\textbf{Student.} A ${}^1\Sigma^+$--${}^1\Sigma^+$ band has P and R lines, and so has a ${}^1\Pi$--${}^1\Sigma^+$ band. If the two upper states mix, I would average their line strengths with the mixing weights. Why should one branch gain and the other lose?

\textbf{Lecturer.} Both parts of the mixed level connect to the same lower level, so their amplitudes add before they are squared. Four levels show the effect: two upper levels with $J'=1$, and the lower levels $J''=0$ and $J''=2$. We name the upper states after $\mathrm{B}\,{}^1\Sigma_u^+$, $v=14$ and $\mathrm{C}\,{}^1\Pi_u$, $v=3$ of $\mathrm{H_2}$, and the lower state after one vibrational level of $\mathrm{X}\,{}^1\Sigma_g^+$. Every parameter will be assumed, so the numbers belong to the model and not to the molecule.

The premises are these. The transitions are electric-dipole transitions, there is no external field, and nuclear spin is left out. The lower state is unmixed, the upper states mix with each other and with nothing else, and the vibronic transition moments do not depend on $J$. A line carries the label $J''$, and R, Q, P mean $J'-J''=+1,0,-1$.

Take molecule-fixed axes $x,y,z$, with $z$ along the unit vector $\mathbf n$ of the internuclear axis, and real vibronic functions $\Sigma$, $\Pi_x$, $\Pi_y$, $\mathrm X$. The moments, vibrational integrals included, are defined by
\begin{equation}
\langle\Sigma|\mu_z|\mathrm X\rangle=\mu_\parallel,\qquad
\langle\Pi_x|\mu_x|\mathrm X\rangle=\langle\Pi_y|\mu_y|\mathrm X\rangle=\frac{\mu_\perp}{\sqrt2}.
\label{eq:moments}
\end{equation}
Thus $\mu_\perp^2$ is the squared moment summed over both $\Pi$ components.

\textbf{Student.} The sign of a cross term will hang on the phase conventions of rotation matrices. Can you do without them?

\textbf{Lecturer.} Yes. Under rotations about the axis and reflections in planes containing it, $\Pi_x$, $\Pi_y$, $\Sigma$ transform as $x,y,z$. An upper state is therefore a vector field $\boldsymbol\psi(\mathbf n)$ on the unit sphere. Its radial component is the amplitude of $\Sigma$, its two tangential components are the amplitudes of $\Pi_x$ and $\Pi_y$, and its squared norm is $\int|\boldsymbol\psi|^2\,d\Omega$. A lower state is a spherical harmonic $Y_{J''M''}(\mathbf n)$. By \eqref{eq:moments}, the transition dipole at orientation $\mathbf n$ is
\begin{equation}
\mathbf D=\mu_\parallel(\mathbf n\cdot\boldsymbol\psi)\,\mathbf n
+\frac{\mu_\perp}{\sqrt2}\left[\boldsymbol\psi-(\mathbf n\cdot\boldsymbol\psi)\,\mathbf n\right].
\label{eq:D}
\end{equation}
The matrix element of the laboratory component $\mu_k$ is $\int Y_{J''M''}^*D_k\,d\Omega$. The line strength is its squared modulus, summed over $k$, $M'$ and $M''$. By rotational invariance each $M'$ contributes equally, so
\begin{equation}
S=(2J'+1)\int\bigl|\mathbf D^{(J'')}\bigr|^2\,d\Omega ,
\label{eq:S}
\end{equation}
where $\mathbf D^{(\ell)}$ is the part of $\mathbf D$ whose Cartesian components are spherical harmonics of rank $\ell$.

\textbf{Student.} Then which fields are the levels with $J'=1$?

\textbf{Lecturer.} Let $\mathbf Z$ be the unit vector of the laboratory quantisation axis, and $\cos\theta=\mathbf n\cdot\mathbf Z$. A field built from $\mathbf n$ and linear in $\mathbf Z$ has $J'=1$, $M'=0$. Three orthonormal ones are
\begin{equation}
\begin{aligned}
\mathbf u_\Sigma&=\sqrt{\frac{3}{4\pi}}\;\mathbf n\cos\theta,\\
\mathbf u_e&=\sqrt{\frac{3}{8\pi}}\;(\mathbf Z-\mathbf n\cos\theta),\\
\mathbf u_f&=\sqrt{\frac{3}{8\pi}}\;\mathbf n\times\mathbf Z .
\end{aligned}
\label{eq:fields}
\end{equation}
The first is radial and hence pure $\Sigma$; the others are tangential and hence pure $\Pi$. Space inversion sends $\boldsymbol\psi(\mathbf n)$ to $-\boldsymbol\psi(-\mathbf n)$, so $\mathbf u_\Sigma$ and $\mathbf u_e$ are odd and $\mathbf u_f$ is even. Levels of parity $(-1)^J$ are called $e$, those of the opposite parity $f$. The Hamiltonian conserves $J$ and parity, so a mixed level is
\begin{equation}
\boldsymbol\psi=c\,\mathbf u_\Sigma+s\,\mathbf u_e,\qquad c^2+s^2=1,
\label{eq:mix}
\end{equation}
with real $c$ and $s$ for the real Hamiltonian that we shall use.

\textbf{Student.} I see nothing there that tells P from R.

\textbf{Lecturer.} Sort the fields by rank. The constant $\mathbf Z$ has rank 0. The field $\mathbf t=\mathbf n\cos\theta-\mathbf Z/3$ has the components $n_Xn_Z$, $n_Yn_Z$ and $n_Z^2-1/3$, all of rank 2. Then
\begin{equation}
\mathbf n\cos\theta=\tfrac13\mathbf Z+\mathbf t,\qquad
\mathbf Z-\mathbf n\cos\theta=\tfrac23\mathbf Z-\mathbf t .
\end{equation}
The rank-0 parts have the same sign. The rank-2 parts have opposite signs, because the two fields add up to a constant. Equation \eqref{eq:D} becomes
\begin{equation}
\mathbf D=\sqrt{\frac{3}{4\pi}}\left[(c\mu_\parallel+s\mu_\perp)\frac{\mathbf Z}{3}
+\left(c\mu_\parallel-\tfrac12 s\mu_\perp\right)\mathbf t\right].
\end{equation}
With $\int|\mathbf Z|^2d\Omega=4\pi$ and $\int|\mathbf t|^2d\Omega=8\pi/9$, equation \eqref{eq:S} gives
\begin{equation}
S_R(0)=(c\mu_\parallel+s\mu_\perp)^2,\qquad
S_P(2)=2\left(c\mu_\parallel-\tfrac12 s\mu_\perp\right)^2 .
\label{eq:one}
\end{equation}
Your weighted averages are $\bar S_R=c^2\mu_\parallel^2+s^2\mu_\perp^2$ and $\bar S_P=2c^2\mu_\parallel^2+\tfrac12s^2\mu_\perp^2$. They miss one cross term, which enters the two lines with opposite signs:
\begin{equation}
S_R(0)=\bar S_R+I,\qquad S_P(2)=\bar S_P-I,\qquad I=2cs\,\mu_\parallel\mu_\perp .
\label{eq:cross}
\end{equation}
So your average is right for the sum $S_R(0)+S_P(2)$.

\textbf{Student.} The $\Pi$ state has been perturbed, though. Surely its Q line changes too.

\textbf{Lecturer.} The mixed level gives a $\mathbf D$ with no rank-1 part, so it has no Q line. That line belongs to $\mathbf u_f$, whose components have rank 1. No $\Sigma^+$ level shares both its $J$ and its parity, so it stays unmixed, with
\begin{equation}
S_Q(1)=\tfrac32\mu_\perp^2 .
\label{eq:Qone}
\end{equation}

\textbf{Student.} So far $c$ and $s$ are free. What fixes them?

\textbf{Lecturer.} The term $-2B(J_xL_x+J_yL_y)$ of the rotational Hamiltonian, with $B$ the rotational constant and $\mathbf L$ the electronic orbital angular momentum, connects $\Sigma$ with $\Pi$. Write $J$ for $J'$ and give energies as wavenumbers. We take the unmixed energies $E_\Sigma=B_\Sigma J(J+1)$ and $E_\Pi=T+B_\Pi J(J+1)$, the latter for both $e$ and $f$. In the basis $\mathbf u_\Sigma,\mathbf u_e$ the model Hamiltonian is
\begin{equation}
H=\begin{pmatrix}E_\Sigma&-W\\-W&E_\Pi\end{pmatrix},\qquad W=\eta\sqrt{J(J+1)},
\label{eq:H}
\end{equation}
where the real constant $\eta$ holds the electronic and vibrational factors. Define
\begin{equation}
\Delta=E_\Pi-E_\Sigma,\quad G=\sqrt{\Delta^2+4W^2},\quad
\cos2\varphi=\frac{\Delta}{G},\quad \sin2\varphi=\frac{2W}{G}.
\end{equation}
The eigenvalues and eigenvectors are
\begin{equation}
\begin{aligned}
E_-&=\tfrac12(E_\Sigma+E_\Pi-G), & (c,s)&=(\cos\varphi,\ \sin\varphi),\\
E_+&=\tfrac12(E_\Sigma+E_\Pi+G), & (c,s)&=(-\sin\varphi,\ \cos\varphi).
\end{aligned}
\label{eq:eig}
\end{equation}
The product $cs$ is $W/G$ for $E_-$ and $-W/G$ for $E_+$. The two levels therefore have opposite cross terms, and the summed strength of their two R lines is independent of the mixing, as is that of their two P lines.

\textbf{Student.} I can reverse the sign of the $\Sigma$ function at will. That reverses $c$, and your strong line turns into the weak one.

\textbf{Lecturer.} It also reverses $\mu_\parallel$, so $I$ is unchanged. A sign change of $\Sigma$ reverses $\eta$ and $\mu_\parallel$, one of the $\Pi$ pair reverses $\eta$ and $\mu_\perp$, and one of $\mathrm X$ reverses both moments. The product $\eta\mu_\parallel\mu_\perp$ survives all three. If it is positive, the level $E_-$ gains in R and loses in P, and $E_+$ does the reverse.

\textbf{Student.} With a weak admixture I would still expect a small correction.

\textbf{Lecturer.} The admixed weight is of second order in $s$, but $I$ is of first order. Assume $B_\Sigma=10\ \mathrm{cm^{-1}}$, $B_\Pi=25\ \mathrm{cm^{-1}}$, $T=-50\ \mathrm{cm^{-1}}$ and $\eta=5\ \mathrm{cm^{-1}}$, and, in debye, $\mu_\parallel=0.3$ D and $\mu_\perp=0.8$ D. At $J=1$ these give $\Delta=-20.0\ \mathrm{cm^{-1}}$, $W=7.07\ \mathrm{cm^{-1}}$ and $G=24.5\ \mathrm{cm^{-1}}$. Equations \eqref{eq:one} and \eqref{eq:eig} yield the following strengths, in $\mathrm D^2$.

\begin{center}
\begin{tabular}{lccccccc}
\hline
Level & $c$ & $s$ & $\bar S_R$ & $\bar S_P$ & $I$ & $S_R(0)$ & $S_P(2)$\\
\hline
$E_-$ & $0.303$ & $0.953$ & $0.5895$ & $0.3072$ & $0.1386$ & $0.7281$ & $0.1686$\\
$E_+$ & $-0.953$ & $0.303$ & $0.1405$ & $0.1928$ & $-0.1386$ & $0.0019$ & $0.3314$\\
\hline
\end{tabular}
\end{center}

The Q line has $S_Q(1)=0.960\ \mathrm D^2$. The level $E_+$ has a $\Pi$ weight of $0.092$, less than a tenth. A pure $\Sigma$ level would have $S_R(0)/S_P(2)=1/2$, and your average would raise that ratio to $0.73$. With the cross term it falls to $0.0057$.

\textbf{Student.} Could an allowed line then vanish altogether?

\textbf{Lecturer.} Yes. With $\eta$ and both moments positive, the R(0) amplitude of $E_+$ is zero when $\tan\varphi=\mu_\perp/\mu_\parallel$. Since $\Delta=W(\cot\varphi-\tan\varphi)$, this happens at the detuning
\begin{equation}
\Delta_0=W\left(\frac{\mu_\parallel}{\mu_\perp}-\frac{\mu_\perp}{\mu_\parallel}\right),
\end{equation}
which is $-16.2\ \mathrm{cm^{-1}}$ in the model. The P(2) line then carries the whole strength of that level.

How far do the two lines of $E_+$ depart from your averages at other detunings? The plot shows strengths and averages against $\Delta$ for $J=1$, with $W=7.07\ \mathrm{cm^{-1}}$, $\mu_\parallel=0.3$ D and $\mu_\perp=0.8$ D held fixed, so that the level turns from nearly pure $\Sigma$ on the left to nearly pure $\Pi$ on the right. R(0) lies below its average throughout and touches zero at $\Delta_0$, while P(2) lies above its average by the same amount $|I|$, which is largest at $\Delta=0$.

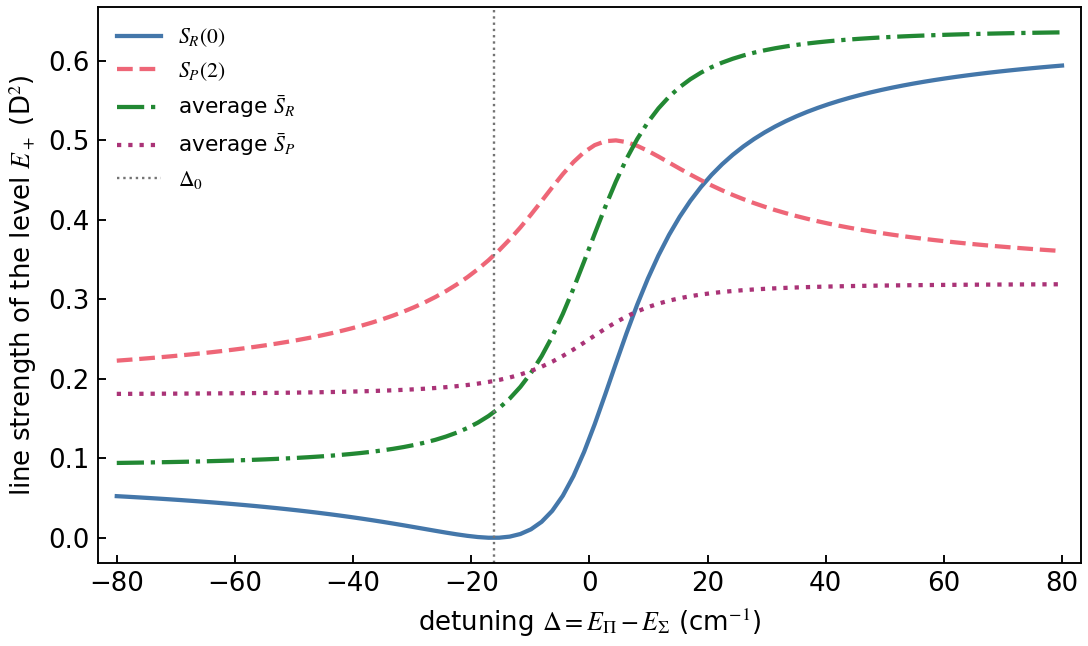

\textbf{Student.} The cancellation in the sum came from the numbers 1, 2 and $1/2$ in \eqref{eq:one}. That could be an accident of $J=1$.

\textbf{Lecturer.} Then take any $J\ge1$. Let $Y=Y_{JM}(\mathbf n)$, and let $\nabla_{\!s}$ be the gradient on the sphere, for which integration by parts gives $\int|\nabla_{\!s}Y|^2d\Omega=J(J+1)$. The fields \eqref{eq:fields} generalise to
\begin{equation}
\mathbf u_\Sigma=\mathbf n\,Y,\qquad
\mathbf u_e=\frac{\nabla_{\!s}Y}{\sqrt{J(J+1)}},\qquad
\mathbf u_f=\mathbf n\times\mathbf u_e .
\end{equation}
The first two have parity $(-1)^J$ and the third has the opposite parity. At $J=0$ the gradient vanishes and there is no $\Pi$ level, so $J=1$ is the smallest case with mixing.

The functions $r^JY$ and $r^{-J-1}Y$ obey Laplace's equation, and so do the Cartesian components of their gradients. These components are homogeneous of degrees $J-1$ and $-J-2$, so they have ranks $J-1$ and $J+1$. At $r=1$ the gradients are $J\mathbf nY+\nabla_{\!s}Y$ and $-(J+1)\mathbf nY+\nabla_{\!s}Y$. Normalising them, and reversing the sign of the second, we get
\begin{equation}
\mathbf a=\frac{\sqrt J\,\mathbf u_\Sigma+\sqrt{J+1}\,\mathbf u_e}{\sqrt{2J+1}},\qquad
\mathbf b=\frac{\sqrt{J+1}\,\mathbf u_\Sigma-\sqrt J\,\mathbf u_e}{\sqrt{2J+1}} .
\label{eq:ab}
\end{equation}
The R line takes the projection of $\mathbf D=c\mu_\parallel\mathbf u_\Sigma+s\mu_\perp\mathbf u_e/\sqrt2$ on $\mathbf a$, and the P line takes its projection on $\mathbf b$. Equation \eqref{eq:S} gives the general statement
\begin{equation}
\begin{aligned}
S_R(J-1)&=\left[c\mu_\parallel\sqrt J+s\mu_\perp\sqrt{\frac{J+1}{2}}\right]^2,\\
S_P(J+1)&=\left[c\mu_\parallel\sqrt{J+1}-s\mu_\perp\sqrt{\frac J2}\right]^2 .
\end{aligned}
\label{eq:general}
\end{equation}
At $J=1$ this is \eqref{eq:one}. The halves under the roots come from the definition \eqref{eq:moments}; they disappear if the strengths are written with $\langle\Pi_x|\mu_x|\mathrm X\rangle$ in place of $\mu_\perp$.

The cross terms are $+I$ in R and $-I$ in P, with $I=\sqrt{2J(J+1)}\,cs\,\mu_\parallel\mu_\perp$. Their cancellation is Pythagoras' theorem, since $\mathbf a,\mathbf b$ and $\mathbf u_\Sigma,\mathbf u_e$ are two orthonormal bases of one plane:
\begin{equation}
S_R(J-1)+S_P(J+1)=(2J+1)\left(c^2\mu_\parallel^2+\tfrac12s^2\mu_\perp^2\right).
\label{eq:sum}
\end{equation}
This sum pairs the two lines that share an upper level, and it still depends on the weights $c^2$ and $s^2$. The components of $\mathbf n\times\nabla_{\!s}Y$ are proportional to angular momentum operators acting on $Y$, so they keep the rank $J$. The unmixed $f$ level thus has $S_Q(J)=(2J+1)\mu_\perp^2/2$, in agreement with \eqref{eq:Qone}, and its energy stays $E_\Pi$.

\textbf{Student.} In \eqref{eq:H} you used one $\eta$, with one sign, for every $J$. Do the phases of your fields allow that?

\textbf{Lecturer.} Axial and reflection symmetry fix the elements of $L_x$ and $L_y$ between $\Sigma$ and $\Pi$ up to one constant. We may therefore read off the $J$ dependence from a special case, a $p$ orbital on a rigid rotor. There the squared angular momentum of the nuclei, in units of $\hbar^2$, acts on each laboratory component of $\boldsymbol\psi$ and gives $\ell(\ell+1)$ on rank $\ell$. By \eqref{eq:ab}, its element between $\mathbf u_\Sigma$ and $\mathbf u_e$ is
\begin{equation}
\frac{\sqrt{J(J+1)}}{2J+1}\,\bigl[J(J-1)-(J+1)(J+2)\bigr]=-2\sqrt{J(J+1)},
\end{equation}
which has the form used in \eqref{eq:H}. With $cs=\pm W/G$, the cross terms of the levels $E_-$ and $E_+$ are then
\begin{equation}
I_-=-I_+=\frac{\sqrt2\,J(J+1)\,\eta\mu_\parallel\mu_\perp}{G}.
\label{eq:Ipm}
\end{equation}

\textbf{Student.} So the band that I would assign to $\Sigma$ has a weakened R branch at every $J$?

\textbf{Lecturer.} No. Equation \eqref{eq:Ipm} ties the sign to the energy order of the levels. The level with the larger $\Sigma$ weight is $E_+$ when $\Delta<0$ and $E_-$ when $\Delta>0$. In the model $\Delta$ changes sign between $J=1$ and $J=2$. Following that level with \eqref{eq:general}, again in $\mathrm D^2$, we find:

\begin{center}
\begin{tabular}{cccccccc}
\hline
$J$ & $\Delta/\mathrm{cm^{-1}}$ & Level & $s^2$ & $S_R(J-1)$ & $S_P(J+1)$ & $S_R/S_P$ & Pure $\Sigma$ ratio\\
\hline
1 & $-20.0$ & $E_+$ & $0.092$ & $0.0019$ & $0.3314$ & $0.0057$ & $1/2$\\
2 & $40.0$ & $E_-$ & $0.074$ & $0.4545$ & $0.0801$ & $5.67$ & $2/3$\\
3 & $130.0$ & $E_-$ & $0.017$ & $0.4384$ & $0.2187$ & $2.00$ & $3/4$\\
\hline
\end{tabular}
\end{center}

The ratio lies below the pure $\Sigma$ value $J/(J+1)$ before the crossing and above it in the two rows after the crossing.

\textbf{Student.} A detector counts photons, not line strengths. Does the cancellation survive in emission?

\textbf{Lecturer.} The Einstein coefficient of a line of frequency $\nu$ is proportional to $\nu^3S/(2J+1)$. The summed rate of the two lines therefore keeps a term proportional to $I(\nu_R^3-\nu_P^3)$, and the frequencies differ because the lines end on different lower levels. Divide each photon rate by $\nu^3$ first, and the cross terms cancel as in \eqref{eq:sum}. The two lines share the population of one upper level, so the ratio of these reduced rates is the $S_R/S_P$ of \eqref{eq:general}.